# The direct beam of a tubular Si dopant cell: a cutoff placed too early

## The attempt (wrong)

**Student:** I have worked out the unscattered beam of a tubular silicon dopant cell, and I find that the outer part of the wafer receives none of it.

**Lecturer:** That answer is wrong, and one line of your calculation is responsible. Start with the premises.

**Student:** A reservoir holds Si vapour, modelled as an ideal gas of single atoms of mass $m$ at temperature $T$ and pressure $p$. Its density is $n=p/k_BT$ and its mean speed is $\bar v=\sqrt{8k_BT/\pi m}$. It opens into vacuum through a cylindrical channel of radius $R$ and length $L$. Atoms enter with the equilibrium distribution of the reservoir and do not collide with one another in the channel or beyond it. An atom that strikes the wall is re-emitted by the cosine law, without loss and without migration along the wall.

The angle $\theta$ is measured from the axis. The intensity $I(\theta)$ counts atoms per unit time and solid angle in the far field, where the cell is treated as a point. The direct beam consists of the atoms that leave without touching the wall.

My cell has $R$ = 1 mm and $L$ = 10 mm. A wafer of radius 75 mm faces it, centred on the axis at a distance $D$ = 500 mm.

**Lecturer:** Now the attempt, line by line.

**Student:** Here it is.

1. The reservoir gas is isotropic, so the entrance has the radiance $B=n\bar v/4\pi$, in atoms per unit time, solid angle and projected area, in every forward direction.
2. Along the axis the whole entrance is visible, so the intensity there is $I_0=\pi R^2B$. Integrating $I_0\cos\theta$ over the forward hemisphere gives the entry rate $\dot N_{\rm in}=\pi I_0$.
3. Off the axis, the entrance and exit discs appear shifted against each other. If $u$ is the shift divided by the shift at which they separate, they overlap in the fraction $f(u)=\frac{2}{\pi}\left[\arccos u-u\sqrt{1-u^2}\right]$ of their area.
4. A ray from the centre of the entrance meets the exit rim at $\tan\theta=R/L$. The beam therefore ends at that angle, and $u=L\tan\theta/R$.

Together these give

$$I_{\rm wrong}(\theta)=I_0\cos\theta\;f\!\left(\frac{L\tan\theta}{R}\right),\qquad \tan\theta\le\frac RL.\qquad\text{(wrong)}$$

The beam ends at 5.71°, and no direct atom lands more than 50 mm from the wafer centre.

## The symptom

**Student:** I did check it. It gives $I_0$ on the axis, and it becomes the cosine law as $L\to0$.

**Lecturer:** Both checks set the argument of $f$ to zero, so they would pass with any numerical factor in that argument. Count the atoms instead. For a beam $I_0\cos\theta\,f(b\tan\theta)$ with any $b>0$, the fraction of the entering atoms that it carries is

$$\Phi(b)=2\int_0^{\arctan(1/b)}f(b\tan\theta)\sin\theta\cos\theta\,d\theta .$$

Put $u=b\tan\theta$, so that $\sin^2\theta=u^2/(u^2+b^2)$, and integrate by parts with $f'(u)=-\frac4\pi\sqrt{1-u^2}$. The boundary terms vanish because $\sin\theta=0$ at one end and $f(1)=0$ at the other. With

$$\int_0^1\frac{\sqrt{1-u^2}}{u^2+b^2}\,du=\frac\pi2\left(\frac{\sqrt{1+b^2}}{b}-1\right)$$

we obtain

$$\Phi(b)=\frac4\pi\int_0^1\frac{u^2\sqrt{1-u^2}}{u^2+b^2}\,du=\left(\sqrt{1+b^2}-b\right)^2.\tag{1}$$

**Student:** I have $b=L/R$, so my direct fraction is 0.249 %. It is a narrow tube. Why should I distrust a small number?

**Lecturer:** Because we can bound it without any cutoff angle. Take an element $dA$ of the entrance and an element $dA'$ of the exit, a distance $d$ apart. A cylinder is convex, so the line joining them stays inside the channel. That line makes an angle with cosine $L/d$ with both normals, and the direct rate between the elements is $BL^2\,dA\,dA'/d^4$.

For every pair, $L^2\le d^2\le L^2+4R^2$. Integrate over both discs and divide by $\dot N_{\rm in}=\pi^2R^2B$. The direct fraction $W_d$ must satisfy

$$\frac{R^2L^2}{(L^2+4R^2)^2}\le W_d\le\frac{R^2}{L^2}.\tag{2}$$

For your cell it lies between 0.925 % and 1 %. Your value is below the lower bound by a factor of 3.72.

**Student:** Then I have lost a normalisation constant. I can multiply the beam by whatever restores the count.

**Lecturer:** That would multiply the axial intensity too, and line 2 has already fixed it at $I_0$. The height of your beam is right and its integral is too small, so the fault is in its width.

## The faulty line

**Lecturer:** It is line 4: "the beam therefore ends at that angle".

**Student:** But a ray from the centre does hit the wall if it is tilted beyond $\tan\theta=R/L$.

**Lecturer:** It does, but the whole entrance emits. An atom starting at the entrance rim can cross the axis and leave at the opposite side of the exit rim. Its sideways displacement is a diameter, so the cutoff is

$$\tan\theta_c=\frac{2R}{L}.$$

At your angle the two discs are shifted by $R$. The centre of each lies on the rim of the other, and they still overlap.

**Student:** In a sliver, surely, which carries a few grazing atoms.

**Lecturer:** Let us calculate its area.

## The mended derivation

**Lecturer:** Fix a direction at angle $\theta$. An atom moving in that direction is displaced sideways by $s=L\tan\theta$ between the two end planes. By convexity, it misses the wall if and only if its starting point lies in the entrance disc and its displaced point lies in the exit disc. The successful starting points thus fill the intersection of two discs of radius $R$ whose centres are $s$ apart.

The common chord lies at $s/2$ from each centre and divides the intersection into two equal circular segments. Their combined area is

$$A=4\int_{s/2}^{R}\sqrt{R^2-x^2}\,dx=2R^2\left[\arccos q-q\sqrt{1-q^2}\right],\qquad q=\frac{s}{2R}.$$

So $A=\pi R^2f(q)$. Your function was right, and its argument was twice too large. The projected area is $A\cos\theta$, and multiplying by $B$ gives

$$\boxed{I_d(\theta)=I_0\cos\theta\,\frac2\pi\left[\arccos q-q\sqrt{1-q^2}\right],\qquad q=\frac{L\tan\theta}{2R}\le1,}\tag{3}$$

with $I_d=0$ for $q>1$.

**Student:** My cutoff is then $q=1/2$, where

$$f(1/2)=\frac23-\frac{\sqrt3}{2\pi}.$$

That is 39.1 % of the opening, which is no sliver.

**Lecturer:** And integrating (3) beyond your cutoff shows that 40.7 % of the direct atoms of this cell travel at angles you excluded. Now repeat the count, with $\gamma=L/2R$.

**Student:** Equation (1) gives $W_d=\Phi(\gamma)$, or 0.980 %, which lies inside the bounds (2). My result was $\Phi(2\gamma)$. I had calculated the direct beam of a tube twice as long.

## The peaking factor

**Lecturer:** Let $W$ be the transmission probability, the fraction of the entering atoms that leave through the exit, with or without wall collisions. The cell emits $\dot N_{\rm out}=W\pi I_0$. A cosine-law source with the same total output has the axial intensity $\dot N_{\rm out}/\pi$. Define the peaking factor $\kappa$ as the ratio of the cell's axial intensity to that value.

**Student:** Then (3) is not enough. The atoms scattered by the wall must add to the axial intensity.

**Lecturer:** Look into the exit from the direction $\theta$. The fraction $f(q)$ of the opening shows the reservoir, and the rest shows wall. The wall's radiance cannot exceed $B$: it would equal $B$ if both ends were fed by the reservoir gas, and removing one feed removes atoms. Hence

$$0\le I_{\rm wall}(\theta)\le I_0\cos\theta\,[1-f(q)],$$

which vanishes at $\theta=0$. The total axial intensity is $I_0$, that of a thin orifice of the same radius on the same reservoir. Therefore

$$\boxed{\kappa=\frac{\pi I(0)}{\dot N_{\rm out}}=\frac1W.}\tag{4}$$

At fixed reservoir pressure the channel leaves the axial intensity unchanged and reduces the total output by the factor $W$. The axial intensity per emitted atom rises by $1/W$.

**Student:** Can I put $W_d$ into (4)?

**Lecturer:** No, because scattered atoms leave as well. We can get $W$ from (1) by a balance on the wall. Divide it into $N$ equal rings, numbered $0$ to $N-1$ from the entrance, and give ring $j$ a uniform radiance $g_jB$. Measure rates in units of $\dot N_{\rm in}$ and define

$$c_k=\Phi\!\left(\frac{k\gamma}{N}\right)-\Phi\!\left(\frac{(k+1)\gamma}{N}\right),\qquad \Phi(0)=1.$$

The entrance sends $c_i$ directly to ring $i$, since that is the loss from the direct beam between the ring's two ends. The exchange between two surface elements of equal radiance is symmetric, so ring $j$ sends $g_jc_k$ through a cross-section separated from it by $k$ whole rings. In the steady state, what a ring sends out through its two ends equals what it receives from the entrance and the other rings:

$$2c_0g_i=c_i+\sum_{j\ne i}\left(c_{|i-j|-1}-c_{|i-j|}\right)g_j .$$

Solve these linear equations and add up what crosses the exit:

$$W=W_d+\sum_{j=0}^{N-1}c_{N-1-j}\,g_j.\tag{5}$$

For your cell, twenty rings give $W$ = 0.194 and forty give $W$ = 0.192. With the forty-ring value, $\kappa$ = 5.2, and the direct beam carries 5.1 % of the output.

## The size of the error

**Student:** Then my slip hardly matters. It leaves $I_0$ and the form of (4) intact. If I put my wrong direct fraction into (5) and keep the wall term, $\kappa$ comes out too high by just 4.0 %.

**Lecturer:** The change is small because you kept the correct wall term, and the direct beam is a small part of the output. Look at the wafer. A point at radius $\rho$ has $\tan\theta=\rho/D$ and lies at the distance $D/\cos\theta$, and the beam meets the surface at the angle $\theta$ to its normal. The direct flux there is

$$J_d(\rho)=\frac{I_d\cos^3\theta}{D^2}=J_0\cos^4\theta\,f(q),\qquad q=\frac{L\rho}{2RD},\qquad J_0=\frac{I_0}{D^2}.$$

Take $T$ = 1500 K, $m$ = 28 amu and an assumed pressure of 0.001 Pa. In this model $J_0$ is 5.14 × 10⁹ atoms per cm² per second. Your version has $f(2q)$ in place of $f(q)$, and the ratios below are independent of the assumed pressure.

| $\rho$ (mm) | $q$ | Wrong $J_d/J_0$ | Mended $J_d/J_0$ | Direct flux missed |
|---|---|---|---|---|
| 0 | 0 | 1 | 1 | none |
| 10 | 0.10 | 0.746 | 0.872 | 14 % |
| 25 | 0.25 | 0.389 | 0.682 | 43 % |
| 40 | 0.40 | 0.103 | 0.498 | 79 % |
| 60 | 0.60 | 0 | 0.277 | all |
| 75 | 0.75 | 0 | 0.138 | all |

The direct beam ends at 11.3°, where you had 5.71°. In the wafer plane it reaches a radius of 100 mm and so covers the whole wafer. Its flux falls to $J_0/2$ at 39.9 mm, where your formula gives 20.1 mm.

The direct flux $J_d/J_0$ is plotted against $\rho$ for both versions, with $R$ = 1 mm, $L$ = 10 mm and $D$ = 500 mm. The curves start at the same height, but yours reaches zero at 50 mm and the mended one only at 100 mm. At the wafer edge, $\rho$ = 75 mm, the mended beam still delivers 13.8 % of its central flux.

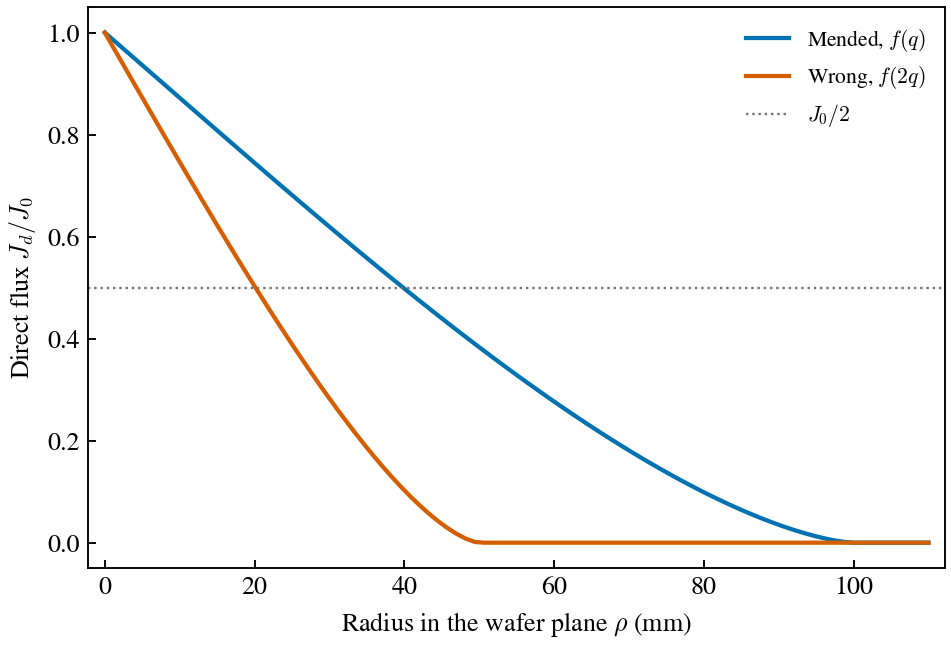

**Student:** Won't the scattered atoms fill the gap?

**Lecturer:** With the correct wall term kept, they add the same flux to both columns, so the absolute difference remains. At 40 mm it is 40 % of the total flux at the centre. Integrated over the wafer, the mended beam delivers 3.59 × 10¹¹ direct Si atoms per second and yours delivers 1.00 × 10¹¹, which is 72 % too few.

**Student:** And over all angles I kept the fraction $\Phi(2\gamma)/\Phi(\gamma)$ of the direct beam, which is 0.254 for this cell.

**Lecturer:** Yes. Since $\Phi(b)\to1/4b^2$ for large $b$, that ratio tends to $1/4$ for a long tube. Replacing $2R/L$ by $R/L$ then halves the beam's width in both transverse directions at unchanged height, and loses three quarters of the direct atoms.